# Momentum-transfer cross section from the thermal electron mobility

## Problem

A swarm experiment in nitrogen gives the zero-field electron mobility $\mu$ times the gas density $N$ at $n=7$ temperatures. The readings below are made for this exercise, so the results belong to a model gas, not to real nitrogen.

| $T$ (K) | $\mu N$ (V⁻¹ m⁻¹ s⁻¹) |
|---|---|
| 77 | 1.33 × 10²⁶ |
| 120 | 8.64 × 10²⁵ |
| 200 | 5.68 × 10²⁵ |
| 300 | 3.89 × 10²⁵ |
| 450 | 2.62 × 10²⁵ |
| 700 | 1.85 × 10²⁵ |
| 1000 | 1.30 × 10²⁵ |

Each $\ln\mu N$ has an independent Gaussian error of standard deviation $\sigma$ = 2 %, rounding included. The temperatures are taken as error-free. Find the momentum-transfer cross section $s(u)$, its error, and the detail that the data leave open.

## Forward relation

Premises:

- Electrons have charge $-e$, mass $m$ and energy $u=mv^2/2$. The gas is dilute and uniform.
- Without a field they have the Maxwellian $f_0\propto e^{-u/kT}$ at the gas temperature; $k$ is Boltzmann's constant.
- Collisions relax the anisotropic part $f_1$ of the distribution at the rate $\nu=Nvs(u)$.
- $s(u)$ does not depend on $T$, even though the populations of the molecular levels do.

To first order in a steady field $E$ along $z$, the Boltzmann equation reads

$$-\frac{eE}{m}\frac{\partial f_0}{\partial v_z}=-\nu f_1,\qquad\text{so}\qquad f_1=-\frac{eEv_z}{kT\,\nu}f_0 .$$

The drift velocity is $-\mu E$. Averaging $v_z^2$ over directions gives $v^2/3$, hence $\mu N=(e/3kT)\langle v/s\rangle$. Insert $v=\sqrt{2u/m}$ and the normalised energy distribution $2\sqrt{u/\pi}\,(kT)^{-3/2}e^{-u/kT}$:

$$\mu N=\frac{4e}{3\sqrt{2\pi m}}\,(kT)^{-5/2}\int_0^\infty\frac{u}{s(u)}\,e^{-u/kT}\,du .\tag{1}$$

## Uniqueness

With $\beta=1/kT$, equation (1) is a Laplace transform:

$$L(\beta)\equiv\frac{3\sqrt{2\pi m}}{4e}(kT)^{5/2}\mu N=\int_0^\infty\frac{u}{s(u)}\,e^{-\beta u}\,du .$$

Let $s$ be positive and continuous for $u>0$, and let the integral converge for every $\beta>0$. Then $L$ is analytic for $\operatorname{Re}\beta>0$, and by the identity theorem its values on any temperature interval fix it throughout. By Lerch's theorem $L$ fixes $u/s(u)$. Error-free mobilities over an interval therefore determine $s(u)$ uniquely.

## Inversion of the readings

For the finite data set, assume a power law with unknown $s_0$ and $p<2$:

$$s(u)=s_0\,(u/u_0)^p .$$

Choose $u_0=kT_0$, where $T_0$ = 291 K is the geometric mean of the temperatures; then $u_0$ = 25.0 meV. With $q=2-p$, the transform is $L=\Gamma(q)\,u_0^p\,\beta^{-q}/s_0$.

Define the apparent cross section $s_a$ as the constant that would give the same mobility in (1):

$$s_a(T)\equiv\frac{4e}{3\,\mu N\sqrt{2\pi mkT}}=\frac{s_0}{\Gamma(q)}\left(\frac{T}{T_0}\right)^p .$$

Put $x_i=\ln(T_i/T_0)$ and $y_i=\ln(s_{a,i}/A)$, with $A$ = 1 Å². The model is the straight line $y=a+px$, where $s_0=A\,\Gamma(q)\,e^a$. Since $\sum x_i=0$, least squares gives

$$a=\frac1n\sum y_i,\qquad p=\frac1S\sum x_iy_i,\qquad S=\sum x_i^2 .\tag{2}$$

| $T$ (K) | $x_i$ | $s_a$ (Å²) | $(y_i-a-px_i)/\sigma$ |
|---|---|---|---|
| 77 | -1.328 | 2.06 | -0.5 |
| 120 | -0.884 | 2.54 | 1.1 |
| 200 | -0.373 | 2.99 | -0.9 |
| 300 | 0.032 | 3.57 | -0.2 |
| 450 | 0.438 | 4.32 | 1.3 |
| 700 | 0.879 | 4.91 | -1.2 |
| 1000 | 1.236 | 5.85 | 0.4 |

The sums give $S$ = 5.18 and $a$ = 1.263. The inferred parameters are

**$p$ = 0.400 and $s_0$ = 3.16 Å².**

The squares in the last column add to $\chi^2$ = 5.6. This lies within one standard deviation, $\sqrt{2(n-2)}$, of the expected $n-2=5$, so the data are consistent with the power law.

The apparent cross sections from the seven readings are compared with the fit $s_a=Ae^a(T/T_0)^p$, which on logarithmic axes is a straight line of slope $p$ = 0.400. The points follow this line from 77 K to 1000 K. The best constant cross section, $Ae^a$ = 3.54 Å², misses their rise from 2.06 Å² to 5.85 Å².

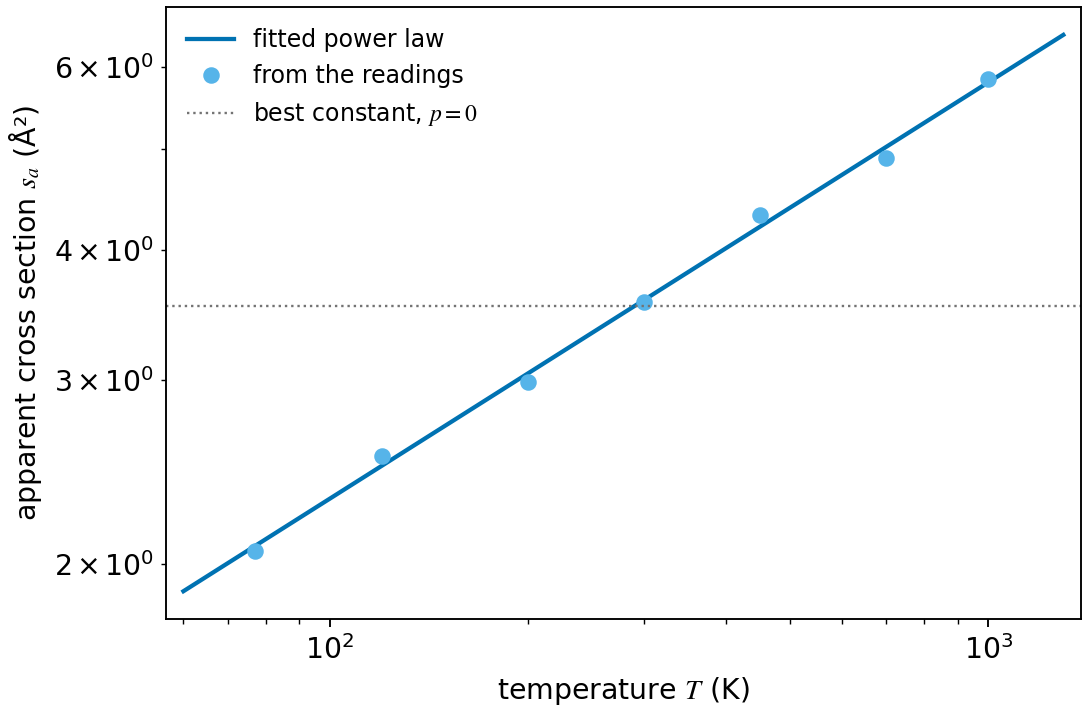

## Propagation of errors

Equations (2) are linear in the $y_i$, so

$$\operatorname{var}a=\frac{\sigma^2}{n},\qquad\operatorname{var}p=\frac{\sigma^2}{S},\qquad\operatorname{cov}(a,p)=\frac{\sigma^2}{nS}\sum x_i=0 .$$

The standard error of $p$ is 0.009. A constant cross section, $p=0$, lies 46 standard errors away.

The inferred curve is $\ln(s/A)=a+\ln\Gamma(2-p)+p\ln(u/u_0)$. With the digamma function $\psi=\Gamma'/\Gamma$, its first-order variation is

$$\delta\ln s=\delta a+\ln(u/u_*)\,\delta p,\qquad u_*=u_0\,e^{\psi(q)} .$$

Hence

$$\operatorname{var}\ln s(u)=\sigma^2\left[\frac1n+\frac{\ln^2(u/u_*)}{S}\right].\tag{3}$$

The relative error is smallest at $u_*$, where it equals $\sigma/\sqrt n$.

| $u$ (meV) | $s$ (Å²) | standard error (%) |
|---|---|---|
| 10 | 2.19 | 1.2 |
| $u_*$ = 28.4 | 3.32 | 0.76 |
| 100 | 5.50 | 1.3 |
| 1000 | 13.8 | 3.2 |

Equation (3) presupposes the power law. Energies above $u$ supply the fraction $\Gamma(q,u/kT)/\Gamma(q)$ of the integral in (1), where $\Gamma(q,\cdot)$ is the upper incomplete gamma function. For 1000 meV at 1000 K this fraction is 4.7 × 10⁻⁵, far below $\sigma$. The last row is thus an extrapolation.

A calibration error that multiplies all $\mu N$ by $g$ lowers every $y_i$ by $\ln g$. It leaves $p$ unchanged and divides $s$ by $g$ at all energies, whatever $n$ is.

## What the data leave open

Multiply the fitted $1/s$ by a ripple $1+\epsilon\cos[\omega\ln(u/u_0)+\varphi]$, with $0<\epsilon<1$. Writing the cosine as the real part of a complex power of $u$, equation (1) gives, with $x=\ln(T/T_0)$,

$$\frac{\delta(\mu N)}{\mu N}=\epsilon\operatorname{Re}\left[e^{i(\omega x+\varphi)}\,\frac{\Gamma(q+i\omega)}{\Gamma(q)}\right].$$

The ripple reaches the mobility with amplitude $\epsilon G$, where Euler's product for $\Gamma$ gives

$$G(\omega)=\frac{|\Gamma(q+i\omega)|}{\Gamma(q)}=\prod_{j=0}^\infty\left[1+\frac{\omega^2}{(q+j)^2}\right]^{-1/2}.$$

Each factor falls as $\omega>0$ grows. For $\omega\to\infty$, Stirling's formula gives

$$G\simeq\frac{\sqrt{2\pi}}{\Gamma(q)}\,\omega^{q-1/2}e^{-\pi\omega/2}.$$

Conversely, a ripple in the data enters $1/s$ amplified by $1/G$, which is unbounded. The inversion is unique but unstable.

For an assumed amplitude $\epsilon$ = 30 %, the condition $\epsilon G(\omega_c)=\sigma$ gives $\omega_c$ = 3.21. One period then spans an energy ratio $e^{2\pi/\omega_c}$ = 7.1. A finer ripple of this amplitude changes no mobility by as much as its standard error. Errors ten times smaller move the threshold to $\omega_c$ = 4.97, an energy ratio of 3.5.